Inferring interaction range and decay exponent from composition fluctuations in a model channel layer

1. The problem

A model two-dimensional channel alloy has a square array of sites with spacing a. Each site i holds species A (σ = +1) or species B (σ = −1). The layer exchanges atoms with a reservoir whose exchange potential makes A and B equally abundant, so the mean of σ is zero above the demixing temperature. This is an Ising model in zero field.

The pair energy is −J(x)σσ′ for two sites a distance x apart, and each pair is counted once. Two layers are considered.

Layer 1 has equivalent neighbours: J(x) = J for every pair with 0 < x ≤ R, and zero beyond. J and R are unknown.

Layer 2 has a power-law interaction: J(x) is proportional to x^−(2+s) at large x, with 0 < s < 2. The exponent s is unknown.

The data are values of the structure factor

S(q) = ⟨|Σ σ_i exp(−iq·x_i)|²⟩ / (number of sites).

They were made for this exercise to follow the Gaussian approximation derived below, with scatter added, and are rounded to three figures. Each has an independent relative standard error ε = 0.01, which includes the rounding.

Layer 1 at T = 900 K, with q along a lattice axis:
  q = 0: S = 6.05
  wavelength 24 a: S = 4.04
  half that wavelength: S = 2.14

Layer 1 at T = 1000 K, with both components of q equal to 2π/(24 a):
  S = 2.56 (kept aside as a check)

Layer 2 at T = 900 K, with q along a lattice axis:
  q = 0: S = 10.1
  wavelength 48 a: S = 4.40
  half that wavelength: S = 3.13

Find J and R for layer 1, and the width of the temperature region in which fluctuations overtake mean-field behaviour. Find s for layer 2, and the critical exponents that follow from it. Give each result its error.

2. From pair energy to structure factor

Let ψ_i be the local mean of σ_i. The mean-field functional is the pair energy minus T times the entropy of independent sites:

F/kT = −½ Σ_ij (J_ij/kT) ψ_i ψ_j + Σ_i [½(1+ψ_i) ln(1+ψ_i) + ½(1−ψ_i) ln(1−ψ_i) − ln 2].

Here k is Boltzmann's constant, and the double sum runs over ordered pairs, hence the factor ½. For small ψ the bracket is −ln 2 + ψ²/2 + ψ⁴/12.

The Gaussian approximation gives each composition profile the weight exp(−F/kT) and keeps the terms of second order in ψ. Fourier waves then decouple. With the transform Ĵ(q) = Σ_x J(x) cos(q·x), the variance of each wave gives

1/S(q) = 1 − Ĵ(q)/kT.   (1)

Define the mean-field transition temperature T₀ by kT₀ = Ĵ(0), and set

t = 1 − T₀/T,   λ(q) = Ĵ(q)/Ĵ(0).

Write y = 1/S for the inverse reading. Equation (1) becomes

y(q) = 1 − (T₀/T) λ(q),   y(0) = t.   (2)

The reading at q = 0 therefore gives T₀, and the readings at other q give the shape of the interaction.

3. Why the gradient coefficient measures R²

Suppose the interaction has a finite second moment, and define the mean square interaction distance

ρ² = Σ x² J(x) / Σ J(x).

Expand the cosine in λ(q) to second order. In d dimensions, on a square or cubic lattice, symmetry replaces the average of (q·x)² by q²ρ²/d. Hence λ(q) = 1 − q²ρ²/(2d) + …, and close to T₀

1/S(q) = t + c q²,   c = ρ²/(2d).   (3)

For equivalent neighbours in two dimensions with R much larger than a, the sites fill a disc uniformly. Then ρ² = R²/2 and c = R²/8, so c grows as R². At smaller R the lattice sum for ρ² replaces the disc value.

4. The Ginzburg temperature

Below T₀ the uniform functional per site is −|t|ψ²/2 + ψ⁴/12, apart from a constant. Its minimum lies at ψ² = 3|t|, where its value is −3t²/4. Two derivatives with respect to temperature give a mean-field heat-capacity jump of 3k/2 per site at T₀.

Above T₀ the Gaussian waves add ½ ln(t + cq²) per wave to the free energy divided by kT. The leading contribution to the heat capacity per site as t → 0 is

C_fl/k = ½ a^d ∫ d^dq/(2π)^d · 1/(t + cq²)².   (4)

For d < 4 the integral converges at large q. The substitution q = (t/c)^½ p shows that it scales as c^(−d/2) t^(d/2−2), which grows without bound as t → 0. In two dimensions its value is

C_fl/k = a²/(8πct).

Define the Ginzburg temperature t_G as the value of t at which this leading term equals the jump 3k/2. In two dimensions

t_G = a²/(12πc) = a²/(3πρ²).   (5)

For general d < 4 the same condition gives t_G ∝ (a²/c)^(d/(4−d)). Since c ∝ R² at large R,

t_G ∝ (a/R)^(2d/(4−d)).   (6)

In two dimensions, doubling a large range R divides t_G by four. In three dimensions t_G falls as the sixth power of R.

Equation (6) also fixes the error: a small relative error in R is multiplied by 2d/(4−d) on its way to t_G. The factor is 2 in two dimensions and 6 in three.

5. Layer 1: extracting T₀ and ρ²

Let y₀, y₁ and y₂ be the inverses of the three readings at 900 K, in the order listed:

y₀ = 0.165, y₁ = 0.248, y₂ = 0.467.

From (2), T₀ = T(1 − y₀) = 751 K.

For the second moment, let θ = 2π/24 be the phase advance per site of the longer wave. The shorter wave has 2θ. The cosine series gives

y(θ) − y₀ = (1 − y₀)(Cθ² − Eθ⁴ + Fθ⁶ − …),   C = ρ²/(4a²).

E and F are positive coefficients fixed by higher moments. A straight line through the readings would mix E into C. To remove E, take 16 times the first difference minus the second:

16(y₁ − y₀) − (y₂ − y₀) = 12(1 − y₀)(Cθ² − 4Fθ⁶ + …).

Call the left side N = 16y₁ − 15y₀ − y₂. Dropping F and higher terms gives

ρ²/a² = N / [3θ²(1 − y₀)].   (7)

The data give N = 1.01 and ρ²/a² = 5.91.

6. How errors reach ρ²

Because y = 1/S, a small relative error in S produces an equal relative error in y, with opposite sign. Each y therefore has standard error εy. For independent small errors, the variance of a result is the sum of the squares of (derivative × standard error).

For the transition temperature this gives

δT₀ = T y₀ ε = 1.49 K.

For ρ², the logarithmic derivatives of (7) are

∂ ln ρ²/∂y₀ = 1/(1 − y₀) − 15/N,
∂ ln ρ²/∂y₁ = 16/N,
∂ ln ρ²/∂y₂ = −1/N.

The magnitudes of their contributions to the relative error are

  from y₀: 0.022
  from y₁: 0.039
  from y₂: 0.0046

The reading at the longer finite wavelength dominates. Adding the squares gives a relative error of 0.045, so

ρ²/a² = 5.91 ± 0.27.

The formula also guides the choice of wavelength. For small θ, N shrinks as θ² while the readings approach the nonzero value y₀. The statistical error then grows as 1/θ², whereas the relative bias from F falls as θ⁴.

7. The lattice turns an estimate into an integer choice

R enters through the set of sites it encloses. As R grows, complete shells of sites are added. Each new shell lies farther out than all sites already included, so ρ² rises at every addition. It is enough to compare the measured ρ² with the adjacent values. Let z be the number of enclosed neighbours.

Outermost shell | z | ρ²/a² | distance from estimate, in standard errors
(3,0) | 28 | 4.86 | 3.9
(3,1) | 36 | 6.00 | 0.35
(3,2) | 44 | 7.27 | 5.1

The labels give the site coordinates in units of a, up to sign and order. The shell (3,1) lies within one standard error, and each neighbour lies more than three away. The data therefore select z = 36.

R itself is not fixed to a point. Every R that includes shell (3,1) and excludes shell (3,2) gives the same model:

3.16 a ≤ R < 3.61 a.

Once z is selected, the coupling follows from kT₀ = zJ:

J = kT₀/z = 1.798 ± 0.0036 meV.

This error is conditional on the selected z. It is carried by T₀ alone, because z is then a fixed integer.

The neglected terms in (7) can now be checked. Putting the selected shell set's λ(q) through (7) in place of data returns ρ² too low by a fraction 0.0023. This is smaller than the statistical error 0.045, so the choice of shell stands.

Which set of shells reproduces the readings when the full λ(q) is used? The curves show 1/S from (2) for the three candidates at T = 900 K, with T₀ held at 751 K, and the points are the inverse readings. The curves meet at q = 0, where the reading fixes T₀, and separate as q grows; both readings at nonzero q lie closest to the curve for shell (3,1).

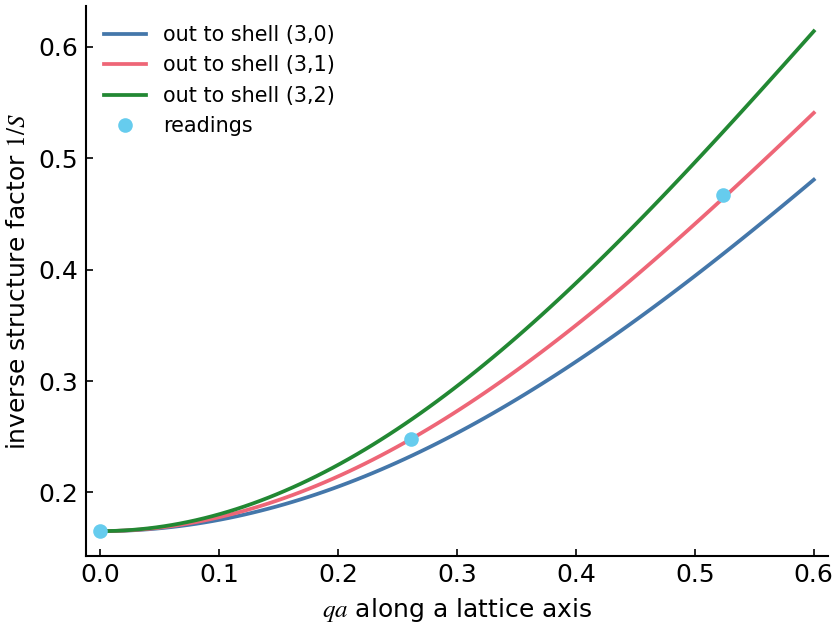

8. A check with the reading kept aside

At 1000 K and the diagonal wavevector, (2) predicts S from T₀ and the lattice sum λ(q) of each candidate. No parameter is adjusted.

Outermost shell | predicted S
(3,0) | 2.72
(3,1) | 2.54
(3,2) | 2.38

The reading is 2.56. Two independent errors enter the comparison: the reading's own error, εS, and the error inherited from T₀, which is S²λ δT₀/T. For the selected shell they combine to 0.027. The selected prediction differs from the reading by 0.021, which is within this error. The other two differ by more than three times as much as it. The check confirms the selection at another temperature and in another direction.

9. The Ginzburg region of layer 1

The direct estimate of ρ² and equation (5) give

t_G = 0.0180 ± 8.1 × 10⁻⁴.

The relative error equals that of ρ², because t_G is inversely proportional to it. With the selected lattice value of ρ², the model gives

t_G = 0.0177.

Since t = 1 − T₀/T, the corresponding temperature is T_G = T₀/(1 − t_G). It lies 13.5 K above T₀.

The readings at 900 K have t = 0.165, which is larger than t_G. The leading fluctuation heat capacity there is a fraction t_G/t = 0.11 of the mean-field jump. By the same criterion, a nearest-neighbour layer with ρ² = a² has t_G = 0.106. The longer range reduces t_G by the factor ρ²/a² = 6.00.

10. Power-law interactions

For layer 2 with s < 2, the sum that defines ρ² diverges, so (3) has to be replaced. Start from

Ĵ(0) − Ĵ(q) = Σ_x J(x)[1 − cos(q·x)].

Let J(x) approach A x^−(d+s) at large x. For small q, replace the sum by an integral and set x = u/q:

Ĵ(0) − Ĵ(q) ≈ A a^−d q^s ∫ d^du u^−(d+s) [1 − cos u₁].

Here u₁ is the component of u along q. At small u the bracket is of order u², so the radial integrand behaves as u^(1−s) and converges for s < 2. At large u it converges for s > 0. The integral is then a positive number independent of q. Deviations from the power law at short distances add terms of order q², which vanish faster than q^s. To leading order

1/S(q) = t + c q^s.   (8)

If s > 2, the second moment is finite and the q² form (3) returns.

The Gaussian exponents follow from (8):

At t = 0, S ∝ q^−s. By definition S ∝ q^−(2−η), so η = 2 − s.

For t > 0, 1/S = t[1 + (qξ)^s] with ξ = (c/t)^(1/s). By definition ξ ∝ t^−ν, so ν = 1/s.

With q^s in place of q², the fluctuation heat capacity (4) scales as c^(−d/s) t^(d/s−2) for d < 2s. It diverges as t → 0 for d < 2s and stays finite for d > 2s. The upper critical dimension is therefore d_c = 2s.

11. Layer 2: extracting s

Take (8) to hold at the three readings, with terms of order q² left out. Let y₀, y₁ and y₂ now denote the inverse readings of layer 2, and set D₁ = y₁ − y₀ and D₂ = y₂ − y₀. Halving the wavelength doubles q, so D₂/D₁ = 2^s and

s = ln(D₂/D₁)/ln 2.   (9)

The data give D₁ = 0.128, D₂ = 0.220 and s = 0.782.

Differentiating (9) with respect to each reading gives

δs = (ε/ln 2) · √[ (y₂/D₂)² + (y₁/D₁)² + y₀²(1/D₁ − 1/D₂)² ].

The last term uses the combined derivative, because y₀ enters both differences. The result is

s = 0.782 ± 0.033.

The coefficient follows from c = D₁/q^s. With q measured in units of 1/a, let θ′ = 2π/48 and b = −ln θ′/ln 2. Then

ln c = (1 − b) ln D₁ + b ln D₂.

This form includes the correlation between D₁ and s. Its derivatives with respect to y₁, y₂ and y₀ are (1 − b)/D₁, b/D₂ and −[(1 − b)/D₁ + b/D₂]. Adding the squared contributions gives

c = 0.628 ± 0.034 in units of a^s.

The reading at q = 0 gives T₀ = 811 ± 0.89 K for this layer.

The exponents and their errors are

η = 2 − s = 1.22 ± 0.033,
ν = 1/s = 1.28 ± 0.055,
d_c = 2s = 1.56 ± 0.067.

The layer has d = 2. The inferred d_c lies below 2 by more than three standard errors. Within the Gaussian approximation, the fluctuation heat capacity of layer 2 therefore stays finite as t → 0, whereas that of layer 1 diverges as 1/t.

12. Result

Layer 1 has equivalent neighbours out to shell (3,1), with J = 1.798 meV and t_G = 0.0177. Layer 2 has a decay exponent 2 + s = 2.78 ± 0.033. These inferences rest on three premises: the Gaussian form (1), independent small errors, and, for layer 2, the leading small-q form (8).